Lecturer: Take the methyl group of propene as a rigid top that turns through an angle φ about its C–C bond. Hold the rest of the molecule, the frame, fixed, and leave out the other vibrations. The question is how the tunnelling splitting of the lowest torsional level responds to five changes, made one at a time: a higher barrier, deuterium in place of hydrogen, a wider barrier of the same height, six wells in place of three, and a steady rotation of the frame. For each we want the sign by reasoning and then the size by calculation.

Student: Which Hamiltonian covers all five, and with which numbers?

Lecturer: For N equivalent wells on a ring, start from

H = B(ℓ + f)² + V(φ),   V = (V_N/2)(1 − cos Nφ) = V_N sin²(Nφ/2).   (1)

Here ℓ = −i d/dφ acts on wave functions of period 2π, and B = ħ²/(2I) is an energy, with I the moment of inertia. The pure number f is the flux enclosed by the ring in units of the flux quantum, its sign being defined by (1). It stays zero until we rotate the frame. For the methyl group N = 3, and I assume V₃ = 80 meV and B = 0.7 meV. These are round parameters of a model rotor, so the numbers that follow are the model's and are not data on propene.

Student: Near its bottom each well is an oscillator with Iω² = V″ = N²V_N/2, so

ħω = N√(V_N B).   (2)

For three wells that is 3√(V₃B) = 22.4 meV. I get three states with the same energy ħω/2 = 11.2 meV, far below the top of the barrier. Where does a splitting come from?

Lecturer: From the paths that connect the wells. The matrix elements of exp(−HT/ħ) are sums over paths of duration T in imaginary time τ. At f = 0 a path has the weight exp(−S/ħ), with S = ∫[(I/2)(dφ/dτ)² + V] dτ. An instanton is a stationary path that leaves one minimum in the remote past and reaches the next in the remote future. It obeys (I/2)(dφ/dτ)² = V, so its action is S₀ = ∫√(2IV) dφ, taken between the two minima. For the potential in (1),

φ(τ) = (4/N) arctan[exp(ωτ)],   s = S₀/ħ = (4/N)√(V_N/B).   (3)

Our rotor has s = (4/3)√(V₃/B) = 14.25.

Student: Then each hop costs a factor exp(−s). If we are after ratios, can't we drop whatever stands in front of it?

Lecturer: The prefactor depends on the parameters we are going to change, so we need it. Assume s ≫ 1 and keep the fluctuations about the instanton to second order. Allow any barrier that is symmetric about its top, and let the path cross the top at τ = 0. Its tail defines a number C through φ ≈ C exp(ωτ) for τ → −∞. The fluctuations are governed by M = −d²/dτ² + V″/I, with V″ taken along the path, and for a path resting in a well by M₀ = −d²/dτ² + ω². Shifting the instanton in time costs no action, so dφ/dτ is a zero mode of M. Trading this mode for the time of the hop gives a weight per unit time, relative to the resting path, of

K = √(s/(2π)) (det′M/det M₀)^(−1/2) exp(−s),

where the prime omits the zero eigenvalue.

Student: That replaces an unknown number by an unknown determinant. How do you evaluate it?

Lecturer: With the Gelfand–Yaglom theorem. Put κ = √(ω² + λ), and take the two solutions of (M + λ)y = 0 that behave as exp(κτ) in the remote past and as exp(−κτ) in the remote future. The ratio det(M + λ)/det(M₀ + λ) is their Wronskian divided by its value 2κ for M₀. At λ = 0 both solutions equal y = (dφ/dτ)/(Cω), and the Wronskian vanishes. To first order in λ, Green's identity gives it as λ∫y² dτ. Since I∫(dφ/dτ)² dτ = S₀, dividing by λ leaves det′M/det M₀ = S₀/(2IC²ω³). Therefore

K = Cω √(Iω/(πħ)) exp(−s).   (4)

The path (3) has C = 4/N, which makes C²Iω/ħ = 2s and

K = ω √(2s/π) exp(−s).   (5)

Student: That is one hop. What about a top that hops many times, in both directions, and goes all the way round?

Lecturer: We sum over all of them. A hop lasts about 1/ω and the hops are about 1/K apart. With K/ω = 1.94 × 10⁻⁶ we take them as independent, so n forward and n′ backward hops contribute (KT)^(n+n′)/(n! n′!). The flux adds iħf dφ/dτ to the integrand of S, which gives a forward hop the phase exp(−2πif/N) and a backward hop the opposite phase. To end j wells from the start, n − n′ must equal j modulo N. The factor (1/N) Σ exp[2πik(j − n + n′)/N], summed over N consecutive integers k, enforces this. The sums over n and n′ are then exponential series, and the amplitude is proportional to

exp(−ωT/2) Σ exp(2πikj/N) exp{2KT cos[2π(k + f)/N]}.

Each term decays as exp(−E_k T/ħ), so

E_k = E_c − 2ħK cos[2π(k + f)/N],   (6)

with E_c = ħω/2 at this order. State k acquires the factor exp(2πik/N) when φ advances by one well. For N = 3 and f = 0, the state k = 0 is the A level, at E_c − 2ħK, and the states k = ±1 form the E pair, at E_c + ħK. The splitting is

Δ = E(E) − E(A) = 3ħK = 6√(6/π) V₃^(3/4) B^(1/4) exp[−(4/3)√(V₃/B)].   (7)

For our rotor Δ = 1.31 × 10⁻⁴ meV, or Δ/h = 31.6 MHz.

Student: You assumed Gaussian fluctuations and independent hops. Can we check the answer without either assumption?

Lecturer: Diagonalise (1) in the functions exp(imφ), with m = k + Np and p running from −12 to 12. The diagonal elements are B(m + f)² + V_N/2, and the elements between m and m ± N are −V_N/4. The lowest eigenvalue for each k is E_k. This gives Δ = 1.22 × 10⁻⁴ meV, so (7) is too high by 6.8 percent at our value of s. We will put each change through both calculations.

Student: First the higher barrier. By (2) it raises ω, so the top swings against the barrier more frequently. Why shouldn't the splitting grow?

Lecturer: That gain is in the prefactor of (7), which grows as V₃^(3/4). The action grows as √V₃ and stands in the exponent. The logarithmic derivative compares the two:

∂ ln Δ/∂ ln V₃ = 3/4 − s/2.   (8)

It is negative for s > 3/2, and so throughout the range s ≫ 1 that we assumed. Here it is −6.38. The splitting falls, by that many percent for each percent of barrier when the change is small.

Student: So if I multiply V₃ by 1.1, is the splitting multiplied by 1 minus 6.38 times 0.10, which is 0.36?

Lecturer: That step is too large for a linear estimate of Δ, because (8) is the slope of its logarithm. For a finite factor x in V₃, equation (7) gives the new splitting Δ′ as

Δ′/Δ = x^(3/4) exp[−s(√x − 1)].   (9)

In this and the later ratios, s is the action of the unchanged rotor. With x = 1.1 the prefactor contributes 1.07 and the exponential 0.499. Their product is 0.536, and diagonalisation gives 0.537. The splitting is roughly halved.

Student: Then the converse should hold too: a barrier deduced from a splitting should be insensitive to an error in the splitting.

Lecturer: Yes, at known B. Solve (9) for the x at which (7) reproduces the diagonalised splitting of the unchanged rotor. The excess of 6.8 percent in Δ turns into a barrier that is too high by 1.0 percent.

Student: Next, CD₃. If the potential stays the same, the barrier to be crossed stays the same. Why should the splitting fall by more than the frequency does?

Lecturer: Because the action contains the moment of inertia as well as the potential. Assume the same potential and geometry, and take the mass ratio of deuterium to hydrogen as 2. The carbon atom lies on the axis, so I doubles and B is halved. From (7),

∂ ln Δ/∂ ln B = 1/4 + s/2,   (10)

which is 7.38. The two terms have the same sign: the heavier top has a smaller prefactor and a larger action, and both lower the splitting. For the finite change,

Δ′/Δ = 2^(−1/4) exp[−(√2 − 1)s].   (11)

The action rises to 20.16 and the ratio is 0.00229, against 0.00234 by diagonalisation. The frequency falls by a factor √2, while (11) lowers the splitting by a factor 436.

Student: But s depends on V₃/B. Isn't halving B the same change as doubling V₃?

Lecturer: They give the same action and different energy scales. Equation (1) shows that H(2V₃, B) = 2H(V₃, B/2). Every level spacing of the rotor with the doubled barrier is therefore twice that of the deuterated rotor, with no appeal to instantons. Equation (9) at x = 2 is indeed twice (11). The slopes (8) and (10) add up to 1 for the same reason: scaling V₃ and B together scales the whole spectrum.

Student: Then (11) contains s and no energy scale. Could I get the action from the isotope ratio without knowing V₃ or B?

Lecturer: Under the same premises, yes: s = [ln(Δ/Δ′) − (ln 2)/4]/(√2 − 1). Inserting the diagonalised ratio returns 14.20, where (3) gave 14.25. Equation (11) also predicts that the isotope effect is stronger for a higher barrier.

The barrier height V₃ is varied in the figure, which shows the splitting on a logarithmic scale, with B held at 0.7 meV for CH₃ and at 0.35 meV for CD₃. For each isotope, (7) stays close to the diagonalised result while the splitting falls through several orders of magnitude. The CD₃ curves fall more steeply, so the ratio of the two splittings grows with the barrier.

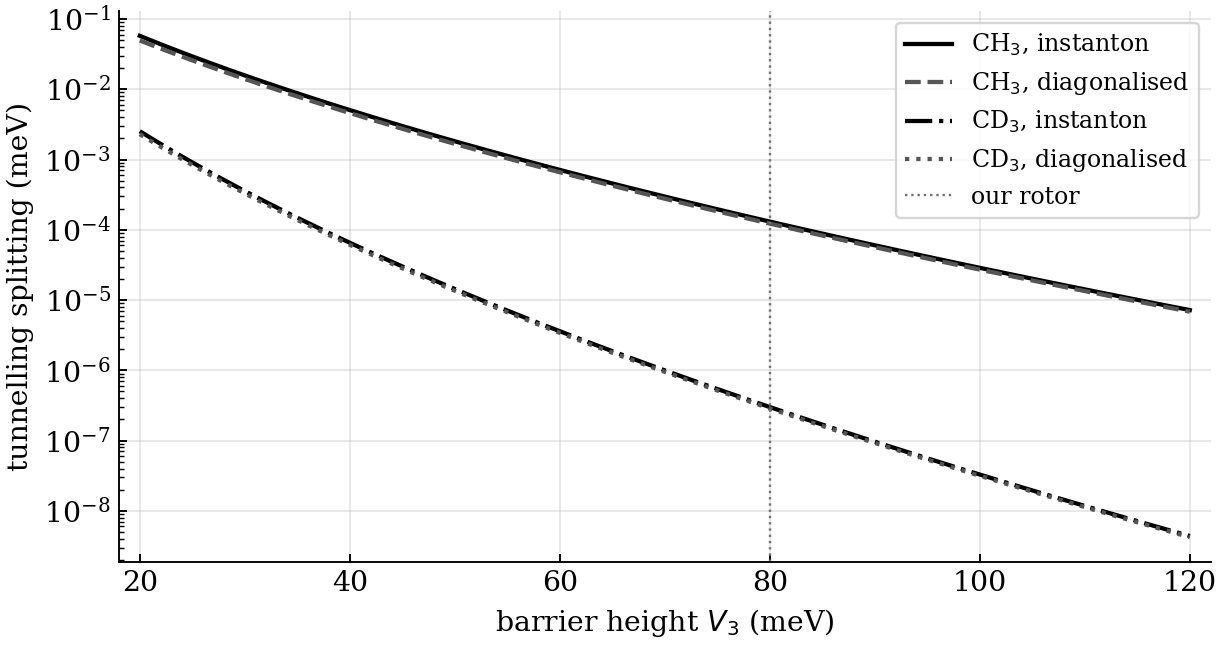

Student: The third change keeps both the height and B. If s = (4/3)√(V₃/B), what is left to respond?

Lecturer: That value of s came from integrating over a pure cosine. Add the term (εV₃/2)(1 − cos 6φ), with 0 < ε < 1/4. In terms of u = 3φ/2 the potential becomes

V = V₃ sin²u (1 + 4ε cos²u).

The minima and maxima stay where they were, and the height is still V₃. Between them the potential is raised, so the barrier is wider and the action grows. The wells are also stiffer, so the prefactor grows, and the two effects compete. With c = cos u as the variable in the action integral,

s(ε) = s ∫₀¹ √(1 + 4εc²) dc = s(1 + 2ε/3 + …),   ω(ε) = ω√(1 + 4ε).

Student: Can I put those two into (5)?

Lecturer: No, because (5) used the tail of the cosine instanton. Go back to (4). The path now obeys du/dτ = ω sin u √(1 + 4ε cos²u), and its solution is

cot u = −sinh[ω(ε)τ]/√(1 + 4ε).

For τ → −∞ this gives C = (4/3)√(1 + 4ε). The prefactor in (4) is proportional to Cω(ε)^(3/2), so

Δ′/Δ = (1 + 4ε)^(5/4) exp[s − s(ε)].   (12)

At ε = 0 the slope of ln Δ′ with respect to ε is 5 − 2s/3. The prefactor supplies the 5, and the action supplies −9.50. At our value of s the action wins and the splitting falls.

Student: This time the prefactor cancels more than half of the slope. Does the diagonalisation confirm so large a share?

Lecturer: Take ε = 0.05. The exponential alone gives 0.630, and the prefactor raises the ratio to 0.791. In the matrix, the new term adds εV₃/2 to the diagonal and −εV₃/4 between m and m ± 6, and the diagonalised ratio is 0.766. Equation (12) is closer to it than the exponential alone. It also follows that one splitting does not determine the barrier height unless the shape is given: these two rotors have the same height and the same B, and their splittings differ.

Student: If a sixfold term lowers the splitting, shouldn't six wells lower it further?

Lecturer: There the sixfold term was added to the threefold barrier, and the wells stayed 2π/3 apart. Now replace the potential by (1) with N = 6, at the same height and the same B. The wells are π/3 apart, so the path is half as long and the action is halved. By (2) the frequency doubles. Equation (5) then multiplies K by √2 exp(s/2), and tunnelling becomes much faster.

Student: And is the splitting multiplied by the same factor?

Lecturer: The pattern of levels changes as well. By (6), the gap between k = 0 and k = ±1 is 2ħK[1 − cos(2π/N)], which is 3ħK for three wells and ħK for six. The six states lie at −2ħK, −ħK, +ħK and +2ħK from E_c, with degeneracies 1, 2, 2 and 1. For the lowest gap,

Δ′/Δ = (√2/3) exp(s/2).   (13)

This gives 587, and diagonalisation gives 532.

Student: That leaves f. Our top is neutral and there is no magnetic field, so what could act as a flux?

Lecturer: Return to three wells and turn the frame about the axis of the top at a steady angular velocity Ω, with φ still measured from the frame. The kinetic energy is (I/2)(dφ/dt + Ω)², with t the real time. The Hamiltonian in the rotating frame is then

Bℓ² − ħΩℓ + V = B(ℓ + f)² + V − Bf²,   f = −IΩ/ħ.

The term −Bf² shifts all levels equally, and the rest is (1).

Student: But I can write ψ = exp(−ifφ)χ, and f disappears from the equation for χ. How can it change an energy?

Lecturer: It reappears in the boundary condition, χ(φ + 2π) = exp(2πif)χ(φ). It leaves s, ω and K unchanged and alters the relative phase of paths that wind differently round the ring. That is enough to predict the signs. At f = 0 the forward and backward hops add in phase in the A state, which puts it at the lowest energy that (6) allows. A small f of either sign must raise it, in second order. The three cosines in (6) sum to zero, so the mean of the E pair must fall. The two E states circulate in opposite senses, so they separate in first order.

Student: And the sizes?

Lecturer: Put θ = 2πf/3 in (6):

E₀ = E_c − 2ħK cos θ,   E_(±1) = E_c + ħK(cos θ ± √3 sin θ).

Define Δ′ as the mean of the k = ±1 levels minus the k = 0 level. Then

Δ′/Δ = cos θ,   [E_(+1) − E_(−1)]/Δ = (2/√3) sin θ.   (14)

For f = 0.25, which requires |Ω| = 5.32 × 10¹¹ rad/s, these ratios are 0.866 and 0.577. Diagonalisation gives 0.866 and 0.577. The value of K has cancelled from (14), and with it any error in the prefactor.

Student: At that rotation rate ħ|Ω| is 0.350 meV, which is 2700 times Δ. Why doesn't the term −ħΩℓ pull the E pair apart by 2ħ|Ω|?

Lecturer: That would require ⟨ℓ⟩ = ±1, as for a free rotor with m = ±1. The hindered states are superpositions of many m, positive and negative. By the Hellmann–Feynman theorem, 2B⟨ℓ⟩ = ∂E_k/∂f at f = 0, so the E states have

⟨ℓ⟩ = ±πΔ/(3√3 B),

of magnitude 1.13 × 10⁻⁴. The top circulates by tunnelling, so its mean angular momentum is proportional to K. Equation (6) accordingly confines all three levels to an interval of width 4ħK, whatever f is.

Student: Equation (14) makes Δ′ vanish at f = 3/4 and become −Δ/2 at f = 1. Yet a whole flux quantum restores the boundary condition on χ. How can both be true?

Lecturer: In (6), raising f by 1 gives each state the energy that belonged to k + 1. The set of energies is restored, and the labels are permuted. The k = −1 level crosses the k = 0 level at f = 1/2. At f = 1 it is the lowest level, and k = 0 and k = +1 form the degenerate pair, Δ above it. The mean of k = ±1 then lies Δ/2 below k = 0.

Here are the ratios Δ′/Δ, first from the instanton formulas and then from diagonalisation.

Barrier multiplied by 1.1: 0.536 and 0.537
CH₃ replaced by CD₃: 0.00229 and 0.00234
Barrier widened with ε = 0.05: 0.791 and 0.766
Six wells in place of three: 587 and 532
Frame rotating with f = 0.25: 0.866 and 0.866
Frame rotating with f = 1: −0.500 and −0.500

Student: So in the first four cases the splitting moves opposite to the action, and its size needs the prefactor as well. In the last two the action is unchanged, and the phase of the hops reduces Δ′ or reverses its sign.